\section*{How inductor loss lowers the maximum frequency of oscillation}

\subsection*{The loss-free result}

A linear two-port has the admittance matrix $Y$ at angular frequency $\omega=2\pi f$. Phasors are peak values with time factor $e^{j\omega t}$, and port currents are positive into the device, so that $I=YV$. A dagger denotes the conjugate transpose. Split the matrix into two Hermitian parts,
\begin{equation}
Y=H+jB,\qquad H=\frac{Y+Y^\dagger}{2},\qquad B=\frac{Y-Y^\dagger}{2j}.
\end{equation}
The mean power absorbed by the device is
\begin{equation}
P=\tfrac12\,\mathrm{Re}(V^\dagger I)=\tfrac12\,V^\dagger H V .
\end{equation}
Write $y_{ik}=g_{ik}+jb_{ik}$ and assume $g_{11}>0$, $g_{22}>0$. The device can deliver net power if and only if $H$ has a negative eigenvalue. Since its diagonal entries are positive, this means $\det H<0$, or
\begin{equation}
|y_{12}+y_{21}^*|^2>4g_{11}g_{22}.
\end{equation}
Expanding the squares gives the identity
\begin{equation}
|y_{12}+y_{21}^*|^2=|y_{21}-y_{12}|^2+4g_{12}g_{21}.
\end{equation}
If also $g_{11}g_{22}>g_{12}g_{21}$, the activity condition can be divided by a positive quantity and becomes
\begin{equation}
U=\frac{|y_{21}-y_{12}|^2}{4(g_{11}g_{22}-g_{12}g_{21})}>1 .
\end{equation}

Now connect a passive embedding, which draws currents $I_E$ from the same port voltages. Steady oscillation needs $I+I_E=0$ with $V\neq0$. If $U<1$, then $H$ is positive definite and $\mathrm{Re}(V^\dagger I_E)=-V^\dagger HV<0$. A passive embedding cannot satisfy this, so there is no oscillation.

If $U>1$, choose $V$ with $V^\dagger HV<0$ and set $J=-YV$. The embedding must draw the currents $J$. One element of admittance $y$ is enough when it sits behind an ideal transformer with complex ratios $n$:
\begin{equation}
v=n^\dagger V,\qquad I_E=n\,i,\qquad i=yv .
\end{equation}
This transformer conserves complex power, because $V^\dagger I_E=v^*i$. With a reference current $I_0$, take
\begin{equation}
n=\frac{J}{I_0},\qquad y=\frac{I_0^2}{J^\dagger V}.
\end{equation}
Then $i=I_0$ and $I_E=J$, as required. The real part of $y$ has the sign of $\mathrm{Re}(V^\dagger J)=-V^\dagger HV>0$, so the element is passive. If $U$ falls through 1 at a single frequency $f_0$ and stays below 1 above it, $f_0$ is therefore the upper limit of oscillation with passive embedding.

\subsection*{Where the lossless premise enters}

The construction accepts an element $y$ of any phase between $-90^\circ$ and $+90^\circ$. As $U$ approaches 1, the greatest power that the device can deliver at fixed $|V|$ goes to zero. At $U=1$ the vector $V$ obeys $V^\dagger HV=0$, and then
\begin{equation}
J^\dagger V=jV^\dagger BV,\qquad y=\frac{-jI_0^2}{V^\dagger BV}.
\end{equation}
For $V^\dagger BV>0$ this is a lossless inductor. In that case, identifying $U=1$ with the oscillation limit assumes that the embedding may contain inductors without loss.

Drop this assumption. Let each inductor have a series resistance and a quality factor, reactance over resistance, of at most $Q$ at the frequency considered. Write $q=1/Q$. The embedding may also contain resistors, lossless capacitors and the complex-ratio transformers above. Gyrators are excluded, because a gyrator loaded by a capacitor acts as a lossless inductor.

\subsection*{The activity condition with finite $Q$}

An inductor with loss ratio $q_k\ge q$ has the admittance
\begin{equation}
y_k=\frac{1}{\omega L_k(q_k+j)}=\frac{q_k-j}{\omega L_k(1+q_k^2)} .
\end{equation}
It satisfies $\mathrm{Re}[(1-jq)y_k]\ge0$, since this quantity is proportional to $q_k-q$. Resistors and capacitors satisfy the same inequality. By Tellegen's theorem, and because the transformers conserve complex power, $V^\dagger I_E=\sum_k y_k|v_k|^2$. Hence
\begin{equation}
\mathrm{Re}\big[(1-jq)V^\dagger I_E\big]\ge0 .
\end{equation}
Insert $I_E=-YV$. Oscillation then requires
\begin{equation}
V^\dagger H_qV\le0,\qquad H_q=H+qB .
\end{equation}
The matrix $H_q$ is the Hermitian part of $(1-jq)Y$. Finite $Q$ therefore leads to the old activity test, applied to a rotated admittance matrix.

Let $G=\mathrm{Re}\,Y$ and $S=\mathrm{Im}\,Y$, taken entry by entry. The rotation replaces $G$ by $G+qS$ and multiplies $|y_{21}-y_{12}|^2$ by $1+q^2$. The identity used above gives
\begin{equation}
\det H_q=\det(G+qS)-\frac{1+q^2}{4}|y_{21}-y_{12}|^2 ,
\end{equation}
\begin{equation}
\det(G+qS)=\det G+q\,\mathrm{Im}(\det Y)+q^2\det S .
\end{equation}
With $\det G>0$, the condition $\det H_q<0$ reads
\begin{equation}
(1+q^2)\,U>1+q\rho+q^2\frac{\det S}{\det G},\qquad
\rho=\frac{\mathrm{Im}(\det Y)}{\det(\mathrm{Re}\,Y)} .
\end{equation}
For $\rho>0$, to first order in $1/Q$, the threshold moves from $U=1$ to
\begin{equation}
U=1+\frac{\rho}{Q}.
\end{equation}

\subsection*{A thin-film transistor model}

Take a model transistor with an amorphous indium-gallium-zinc-oxide channel. It has gate resistance $R_g$, capacitances $C_{gs}$, $C_{gd}$, $C_{ds}$, transconductance $g_m$ and output conductance $g_{ds}$, all independent of frequency. The transconductance responds to the voltage behind $R_g$. Define
\begin{equation}
C_t=C_{gs}+C_{gd},\qquad K=g_{ds}C_t+g_mC_{gd},
\end{equation}
\begin{equation}
\Delta=C_{gs}C_{gd}+C_{gs}C_{ds}+C_{gd}C_{ds},\qquad D=1+j\omega R_gC_t .
\end{equation}
Eliminating the node behind the gate resistance gives
\begin{equation}
y_{11}=\frac{j\omega C_t}{D},\qquad y_{12}=-\frac{j\omega C_{gd}}{D},\qquad y_{21}=\frac{g_m-j\omega C_{gd}}{D},
\end{equation}
\begin{equation}
y_{22}=g_{ds}+j\omega(C_{gd}+C_{ds})+\frac{j\omega C_{gd}R_g(g_m-j\omega C_{gd})}{D}.
\end{equation}
From these entries,
\begin{equation}
|y_{21}-y_{12}|^2=\frac{g_m^2}{|D|^2},\qquad
\det G=\frac{\omega^2R_gC_tK}{|D|^2},\qquad
\det S=\frac{\omega^2\Delta}{|D|^2},
\end{equation}
\begin{equation}
\mathrm{Im}(\det Y)=\frac{\omega K+\omega^3R_gC_t\Delta}{|D|^2}.
\end{equation}
The loss-free limit follows from
\begin{equation}
U=\frac{g_m^2}{4\omega^2R_gC_tK},\qquad
f_0=\frac{g_m}{4\pi\sqrt{R_gC_tK}} .
\end{equation}
$U$ falls as $f^{-2}$, so it crosses 1 once. The correction coefficient is
\begin{equation}
\rho=Q_{\rm in}+Q_{\rm out},\qquad
Q_{\rm in}=\frac{1}{\omega R_gC_t},\qquad
Q_{\rm out}=\frac{\omega\Delta}{K}.
\end{equation}
$Q_{\rm in}$ is the quality factor of the input with the drain shorted to the source. $Q_{\rm out}$ is that of the output with the gate open, where the output admittance is $\det Y/y_{11}=(K+j\omega\Delta)/C_t$. Since $U\propto f^{-2}$, the limit $f_Q$ with lossy inductors obeys, to first order,
\begin{equation}
\frac{f_Q-f_0}{f_0}=-\frac{Q_{\rm in}+Q_{\rm out}}{2Q},
\end{equation}
with both device quality factors taken at $f_0$.

The model also permits a solution without expansion in $q$. The part $\det(G+qS)$ factorizes, so that
\begin{equation}
|D|^2\det H_q=(\omega R_gC_t+q)(\omega K+q\omega^2\Delta)-\frac{1+q^2}{4}g_m^2 .
\end{equation}
With $z=f_Q/f_0$ and the device quality factors still taken at $f_0$, setting this to zero gives
\begin{equation}
z\,(z+qQ_{\rm in})(1+qQ_{\rm out}z)=1+q^2 .
\end{equation}
The left side rises steadily from zero, so there is one positive root. Above it, $\det H_q>0$. The first diagonal entry of $H_q$ is $(\omega^2R_gC_t^2+q\omega C_t)/|D|^2>0$, so $H_q$ is positive definite and no oscillation exists.

\subsection*{The limit can be reached}

At the root, let $h_{ik}$ be the entries of $H_q$ and take $V=(-h_{12},h_{11})^T$. Then $H_qV=0$, hence $V^\dagger HV=-qV^\dagger BV$. The construction of the first section now needs the element
\begin{equation}
y=\frac{I_0^2}{(q+j)\,V^\dagger BV}.
\end{equation}
If $V^\dagger BV>0$, this is a single inductor of quality factor $Q$. To find the sign, use $VV^\dagger=h_{11}\,\mathrm{adj}(H_q)$, which holds because $\det H_q=0$. It gives
\begin{equation}
V^\dagger BV=h_{11}\frac{\partial\det H_q}{\partial q}.
\end{equation}
Write $a=\omega R_gC_t+q$ and $b=\omega K+q\omega^2\Delta$. At the root $g_m^2(1+q^2)=4ab$, so that
\begin{equation}
|D|^2\frac{\partial\det H_q}{\partial q}
=ab\left[\frac1a+\frac{\omega^2\Delta}{b}-\frac{2q}{1+q^2}\right].
\end{equation}
The bracket is positive if $QQ_{\rm in}>1$ and $QQ_{\rm out}>1$ at $f_Q$, since each of the first two terms then exceeds $q/(1+q^2)$. Under these two conditions $f_Q$ is the highest oscillation frequency for the stated class of embeddings. If the transformer ratios are restricted to real values, the class is smaller and $f_Q$ remains an upper bound.

\subsection*{Size of the correction}

The assumed model values are $g_m=1$~mA/V, $g_{ds}=0.05$~mA/V, $R_g=300~\Omega$, $C_{gs}=300$~fF, $C_{gd}=50$~fF and $C_{ds}=50$~fF. They give $f_0=0.945$~GHz, with $Q_{\rm in}=1.60$ and $Q_{\rm out}=2.86$ at that frequency, and so $\rho=4.46$.

For inductors with an assumed quality factor $Q=20$, the first-order threshold is $U=1.22$ instead of 1. The first-order fall in frequency is 11.2\%, and the cubic equation gives 9.70\%. The table adds two further assumed values of $Q$. Both conditions for reaching the limit hold in each row.

\begin{center}
\begin{tabular}{cccc}
$Q$ & $f_Q$, first order (GHz) & $f_Q$, cubic (GHz) & $U$ at the cubic root\\
\hline
10 & 0.734 & 0.782 & 1.46\\
20 & 0.840 & 0.854 & 1.23\\
40 & 0.893 & 0.896 & 1.11
\end{tabular}
\end{center}

In all three rows the first-order formula overstates the fall. To keep the first-order fall at 5\%, the inductors need $Q=44.6$.

The correction also depends on a capacitance that $U$ does not contain. $C_{ds}$ drops out of $f_0$ but enters $\Delta$, and through it $Q_{\rm out}$. Doubling $C_{ds}$ in the model leaves $f_0$ unchanged, yet at $Q=20$ it lowers the limit from 0.854 to 0.829~GHz. With lossy inductors, a layout that adds only drain-source capacitance $C_{ds}$ to the model therefore lowers the oscillation limit even though the curve of $U$ against frequency does not move.

The plot below shows the oscillation limit against the inductor quality factor $Q$ for $C_{ds}=50$~fF, from the cubic equation and to first order, and the cubic result for doubled $C_{ds}$. The other model values are held at $g_m=1$~mA/V, $g_{ds}=0.05$~mA/V, $R_g=300~\Omega$, $C_{gs}=300$~fF and $C_{gd}=50$~fF. Both cubic curves rise towards the same loss-free limit $f_0$, with the one for doubled $C_{ds}$ lower throughout, while the first-order curve falls increasingly below its cubic counterpart as $Q$ decreases.

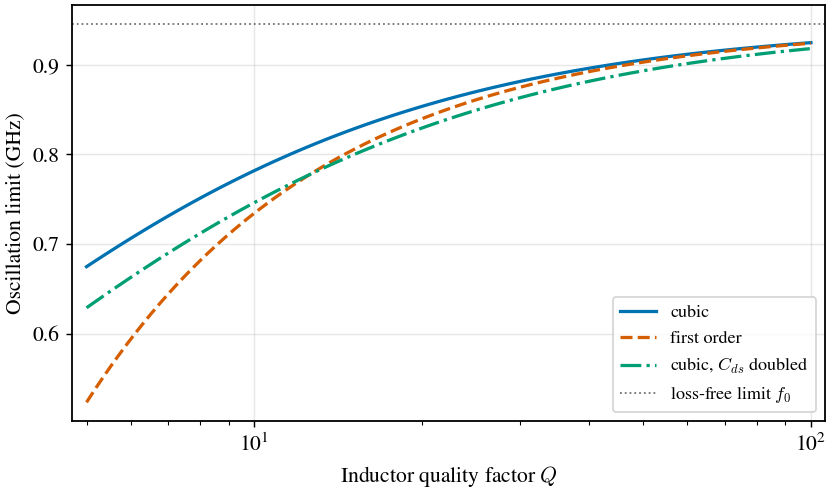

